## Problem

A planar joint Cu | Cu₃Sn | Cu₆Sn₅ | Sn is aged at 150 °C. After reflow the Cu₃Sn layer (phase 1) is $x_1=$ 200 nm thick and the Cu₆Sn₅ layer (phase 2) is $x_2=$ 4000 nm thick. The Cu and the Sn that remain are each 20000 nm thick.

The model takes equal atomic volumes $\Omega$ in all four phases, pure terminal metals, fixed Sn fractions $N_1=1/4$ and $N_2=5/11$ in the flux balances, and diffusion control. The integrated diffusion coefficients at the ageing temperature are assumed: $K_1=$ 2 × 10⁻¹⁹ m²/s and $K_2=$ 4 × 10⁻¹⁹ m²/s.

(a) For which ratios $x_1/x_2$ do both layers thicken?
(b) What are the initial growth rates?
(c) If a layer shrinks at first, when does it stop, and how much Cu and Sn is left?

## Solution, as comments on the result

Both layers thicken if and only if

$$\frac{K_1(1-N_2)}{K_2(1-N_1)}<\frac{x_1}{x_2}<\frac{K_1N_2}{K_2N_1},$$

where $K_i$ is the integrated diffusion coefficient of phase $i$. Below the window Cu₆Sn₅ shrinks, and above it Cu₃Sn shrinks, although both terminal metals remain.

**On "diffusion coefficient".** Let $J_i$ be the Sn flux towards the Cu, in atoms per area and time. It is uniform across layer $i$, because a phase of nearly fixed composition stores no Sn. Integrating $J_i=(\tilde D_i/\Omega)\,dN/dy$ across the layer gives

$$\Omega J_i=\frac{K_i}{x_i},\qquad K_i=\int_{\text{phase }i}\tilde D_i\,dN .$$

Local equilibrium at the interfaces fixes the limits of the integral, so $K_i$ does not depend on $x_i$. The coefficient in the window is thus $K_i$, which for constant $\tilde D_i$ is $\tilde D_i$ times the composition range of the phase.

**On "both layers".** Three interfaces move. Let Cu/1 advance into the Cu at speed $v$, 1/2 advance into phase 2 at speed $w$, and 2/Sn advance into the Sn at speed $u$. Sn conservation at each gives

$$N_1v=\frac{K_1}{x_1},\qquad (N_2-N_1)w=\frac{K_1}{x_1}-\frac{K_2}{x_2},\qquad (1-N_2)u=\frac{K_2}{x_2}.$$

The middle interface serves both layers with opposite sign: $\dot x_1=v+w$ and $\dot x_2=u-w$. Hence

$$\dot x_1=\frac{1}{N_2-N_1}\left(\frac{N_2}{N_1}\frac{K_1}{x_1}-\frac{K_2}{x_2}\right),\qquad
\dot x_2=\frac{1}{N_2-N_1}\left(\frac{1-N_1}{1-N_2}\frac{K_2}{x_2}-\frac{K_1}{x_1}\right).$$

**On the two edges.** The condition $\dot x_1>0$ is the upper bound, and $\dot x_2>0$ is the lower one. Since $(1-N_2)/(1-N_1)<1<N_2/N_1$, the window is never empty, and beyond either edge exactly one layer shrinks.

The growth rate of Cu₆Sn₅ rises through zero at the lower edge, while that of Cu₃Sn falls through zero only at the upper edge, so both are positive in between. The rates are plotted against $x_1/x_2$ for $x_2=$ 4000 nm, $K_1=$ 2 × 10⁻¹⁹ m²/s and $K_2=$ 4 × 10⁻¹⁹ m²/s.

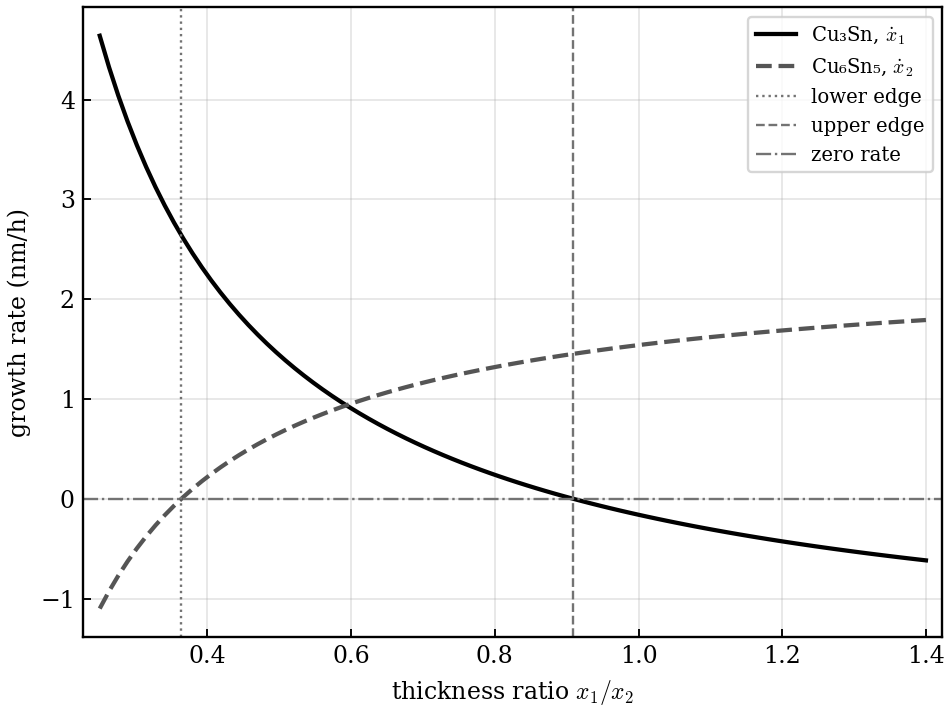

**(a)** The window is 0.364 $<x_1/x_2<$ 0.909.

**(b)** The initial ratio, 0.0500, lies below the window. The rates are $\dot x_1=$ 30.2 nm/h and $\dot x_2=$ −15.2 nm/h. Cu₆Sn₅ shrinks because Cu₃Sn consumes it at the middle interface faster than it forms at the Sn.

**On "shrinks".** The shrinking layer need not vanish. Put $r=x_1/x_2$, $\kappa=K_1/K_2$, $\alpha=(1-N_1)/(1-N_2)$ and $\beta=N_2/N_1$. From $\dot r=(\dot x_1-r\dot x_2)/x_2$,

$$\dot r=\frac{K_2\,Q(r)}{(N_2-N_1)\,r\,x_2^2},\qquad Q(r)=\kappa\beta-(1-\kappa)r-\alpha r^2 .$$

The lower edge is $r_L=\kappa/\alpha$. There $Q(r_L)=\kappa(\beta-1/\alpha)>0$, and $Q(0)=\kappa\beta>0$. As $Q$ is concave, it is positive in between, so $r$ rises to the edge. Dividing $\dot x_2$ by $x_2\dot r$ gives

$$\frac{d\ln x_2}{dr}=\frac{\alpha r-\kappa}{Q(r)},\qquad x_2(r)=x_2(r_0)\exp\int_{r_0}^{r}\frac{\alpha z-\kappa}{Q(z)}\,dz ,$$

where $r_0$ is the initial ratio. The time to the edge is

$$t_L=\frac{N_2-N_1}{K_2}\int_{r_0}^{r_L}\frac{r\,x_2(r)^2}{Q(r)}\,dr .$$

The square of a length divided by $K_2$ in m²/s gives seconds.

**(c)** Numerical integration gives $t_L=$ 189 h. Cu₆Sn₅ then has its minimum thickness, 3670 nm, and Cu₃Sn has grown to 1330 nm.

**On "although both terminal metals remain".** With equal atomic volumes, the consumed metal thicknesses follow from counting atoms in the compounds:

$$\Delta_{\rm Sn}=N_1\Delta x_1+N_2\Delta x_2,\qquad \Delta_{\rm Cu}=(1-N_1)\Delta x_1+(1-N_2)\Delta x_2 .$$

They are 133 nm of Sn and 670 nm of Cu, which leaves 19867 nm of Sn and 19330 nm of Cu. Since $u$ and $v$ are positive throughout, neither metal ran out earlier. The shrinkage is therefore no sign of exhausted Sn.

**On what follows.** At the upper edge $r_U=\kappa\beta$, $Q(r_U)=\kappa^2\beta(1-\alpha\beta)<0$. The positive root of $Q$,

$$r^*=\frac{-(1-\kappa)+\sqrt{(1-\kappa)^2+4\alpha\beta\kappa}}{2\alpha},$$

therefore lies inside the window, here at 0.651. After $t_L$ the ratio rises towards $r^*$ without crossing it, and both layers thicken as long as both metals last.